Spatial coherence and the diffraction floor of proximity electron printing

Student: A mask opening narrows the printed line until diffraction across the gap widens it again. For a coherent Gaussian opening I have the least rms width √(λg/(2π)), with λ the electron wavelength and g the gap. Why should the word "coherent" matter? Each electron interferes with itself, whatever the source does.

Lecturer: Each electron does interfere with itself, but the print adds the intensities of many electrons, and they need not arrive in the same direction. The formula assumes that they do. Let us find the line of the derivation where that enters.

Take one transverse coordinate x, across a long line. The mask multiplies the incoming wave by a real amplitude proportional to exp(−x²/(4s₀²)), so under uniform illumination the intensity just behind it has rms width s₀. The gap is field-free, the electrons have one energy and do not interact, and all angles are small. Write k = 2π/λ.

Student: Then the wave at the mask is that Gaussian, and I propagate it.

Lecturer: That is the line. You have set the incoming wave equal to one plane wave at normal incidence. Carry it through first, so that we can see what changes.

Student: The Gaussian has a real spectrum A(q) proportional to exp(−s₀²q²), where q is the transverse wavenumber. I normalise it so that ∫A² dq = 1. A component q has longitudinal wavenumber √(k² − q²), which is k − q²/(2k) to second order in q. After the gap, apart from a common phase, the spectrum is

B(q) = A(q) exp(−iq²g/(2k)).

Lecturer: In the spectrum, x acts as i d/dq, so the mean square position is the integral of |dB/dq|². Since A is real,

|dB/dq|² = (dA/dq)² + (qg/k)² A².

The density A² has variance 1/(4s₀²), and dA/dq = −2s₀²qA. The first term therefore integrates to 4s₀⁴/(4s₀²) = s₀², and the second to g²/(4k²s₀²).

Student: Which gives

s² = s₀² + (λg/(4πs₀))².

The product of the two terms does not depend on s₀, so their sum is least when they are equal. That happens at s₀ = s₁, with

s₁² = λg/(4π),

and the least width is D, with

D² = 2s₁² = λg/(2π).

For electrons accelerated from rest through a voltage V, the nonrelativistic wavelength is λ = h/√(2mₑeV), where mₑ is the electron mass and e the elementary charge. So D scales as g^(1/2) V^(−1/4).

Lecturer: Put in the setting.

Student: At 500 V the wavelength is 0.0548 nm. With a gap of 20 µm, the best opening has s₁ = 9.34 nm, and the floor is D = 13.2 nm.

Lecturer: Now drop the single direction. Let the illumination contain plane waves tilted by small angles α from the mask normal. Different tilts are mutually incoherent, so their intensities add. Their distribution has mean zero and rms value θ, measured along x. The mask amplitude is taken to be the same for every tilt.

Student: A tilt moves the image sideways by gα. I can correct that by shifting the wafer.

Lecturer: You can correct one tilt. A shift of the wafer moves the images of all tilts by the same amount, so it cannot bring images with different α together. Work out one of them first.

Student: The tilted wave multiplies the mask amplitude by exp(ikαx). That moves the spectrum from A(q) to A(q − kα), which is still real, so the same expression for |dB/dq|² applies. The first term again gives s₀². In the second, the mean of q² is now 1/(4s₀²) + k²α². Multiplying by g²/k² gives

mean of x² at tilt α = s₀² + (λg/(4πs₀))² + g²α².

Lecturer: And the centre of that image?

Student: The mean of x is the integral of B* i dB/dq. The part containing A dA/dq integrates to zero, and the rest is g/k times the mean of q, which is gα. So about its own centre the image keeps the coherent width. The tilt displaces it without broadening it.

Lecturer: Now average over tilts. The centres average to zero, and the mean of α² is θ². Hence

s² = s₀² + (λg/(4πs₀))² + g²θ².

This used the mean and the variance of the tilt distribution, and no particular shape.

Student: I object to the sign. Incoherent illumination suppresses interference, and diffraction is interference. Less coherence should mean less diffraction broadening, so the middle term ought to shrink.

Lecturer: Test that against what you just derived. Each tilt passes through the same opening and acquires the same spread in q about its own centre. Adding intensities cannot remove a spread that every contribution has.

You can also express the result through a coherence length. Suppose the tilts have a Gaussian distribution. The correlation of the illumination between two mask points a distance d apart is the average of exp(ikαd), which is exp(−k²θ²d²/2). Define ℓ as the separation at which this has fallen to exp(−1/2). Then

ℓ = 1/(kθ) = λ/(2πθ).

Replace θ by λ/(2πℓ), and the mean square angle behind the mask becomes

(λ/(4π))² (1/s₀² + 4/ℓ²).

Student: So a shorter coherence length adds to the angular spread. The opening's own contribution, 1/s₀², stays where it was.

Lecturer: Yes. Now find the new floor.

Student: I have to optimise the opening again. With a third term present, the best s₀ should move.

Lecturer: Differentiate with respect to s₀.

Student: g²θ² does not contain s₀, so its derivative vanishes. The best opening is still s₁, and the least width S obeys

S² = λg/(2π) + g²θ² = D²(1 + 2ε), with ε = πgθ²/λ.

Expanding the square root for small ε,

S ≈ D(1 + ε) = √(λg/(2π)) · (1 + πgθ²/λ).

Lecturer: That is the first correction. It is quadratic in the angular spread, so no term linear in θ appears. You can also bound what you left out. Since (1 + ε)² − (1 + 2ε) = ε²,

(1 + ε) − √(1 + 2ε) = ε²/(1 + ε + √(1 + 2ε)) ≤ ε²/2.

The first-order formula therefore overestimates the width, by at most Dε²/2.

Student: Does ε have a meaning, or is it a convenient group of symbols?

Lecturer: Put s₁² = g/(2k) beside ℓ = 1/(kθ).

Student: Then (s₁/ℓ)² = gkθ²/2 = πgθ²/λ. That is ε itself. The correction is the square of the best opening's width divided by the coherence length.

Lecturer: So "coherent" in the original statement means that ℓ is large compared with s₁. Now we need a size, and for that the angular spread must be specified. Assume a model illuminator with an rms tilt of 0.2 mrad along x at the mask.

Student: The coherence length is 43.6 nm, against an opening of 9.34 nm. That gives ε = 0.0458. The first-order increase is 4.58 percent, or 0.605 nm. Without expanding the root, the floor rises from 13.2 nm to 13.8 nm, an increase of 4.48 percent.

But the tilt blur gθ is 4 nm by itself. Why does the floor not rise by that much?

Lecturer: Because the displacements and the diffraction spread add as variances. The rise is S − D = g²θ²/(S + D), which is gθ multiplied by gθ/(S + D). That second factor is below one, since S is larger than gθ.

Student: Then I will reduce the correction another way. If it is (s₁/ℓ)², a narrower opening samples a more coherent patch of the wave. I halve the opening, and the ratio (s₀/ℓ)² drops to a quarter.

Lecturer: The ratio drops, but ε was the fractional correction at the best opening. Away from s₁, go back to the full expression for s². What does halving do?

Student: The first term becomes s₁²/4 and the diffraction term becomes 4s₁². Their sum is (4 + 1/4)s₁² instead of 2s₁², and g²θ² is unchanged. The printed width is now 19.7 nm. I made the illumination across the opening more coherent and the line wider.

Lecturer: The tilt blur in nanometres is set by the gap and the illuminator. The opening has no hold on it.

Student: Does the scaling law survive, at least?

Lecturer: Keep θ fixed and take logarithmic derivatives of S² = λg/(2π) + g²θ². The first term is proportional to g V^(−1/2), the second to g². The local exponents are

for the gap: 1/2 + ε/(1 + 2ε),
for the voltage: −1/(4(1 + 2ε)).

At ε = 0 they return to 1/2 and −1/4.

Student: In our model they are 0.542 and −0.229. The width depends more strongly on the gap and more weakly on the voltage, because the tilt blur grows in proportion to g and does not contain λ.

Lecturer: One more question, with the assumed tilt removed. At what angular spread does the tilt blur equal the coherent floor?

Student: I set gθ = D. That gives

θ_c = √(λ/(2πg)),

which is 0.661 mrad for this voltage and gap. Then S = D√(1 + θ²/θ_c²), and at θ = θ_c the floor is √2 times the coherent one.

The plot below shows the least width S against the rms tilt θ at 500 V and a gap of 20 µm, with the first-order formula and the tilt blur gθ for comparison. S leaves the coherent floor D only quadratically, and gθ reaches D at θ_c. The first-order formula follows S at small tilts and lies increasingly above it as θ grows.

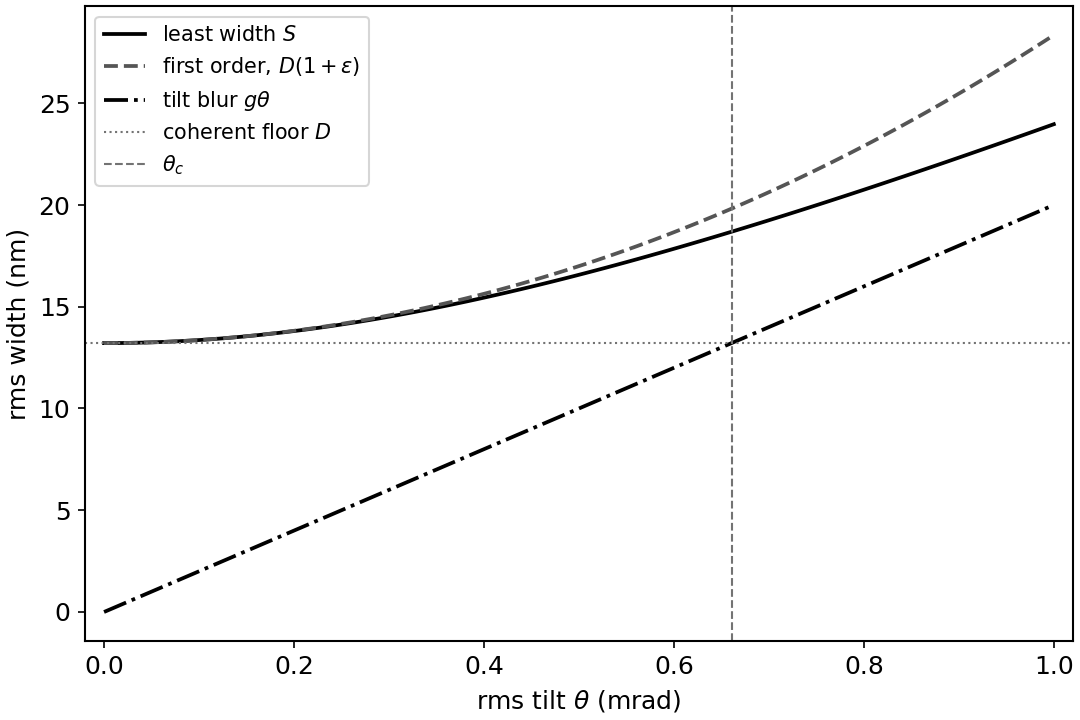

Lecturer: And if you allow the floor to rise by a fraction p?

Student: I need 1 + θ²/θ_c² = (1 + p)², so

θ = θ_c √(2p + p²).

For a rise of 1 percent the rms tilt may be 0.0937 mrad. So the coherent floor comes with a condition on the illuminator: its rms tilt must be small compared with √(λ/(2πg)).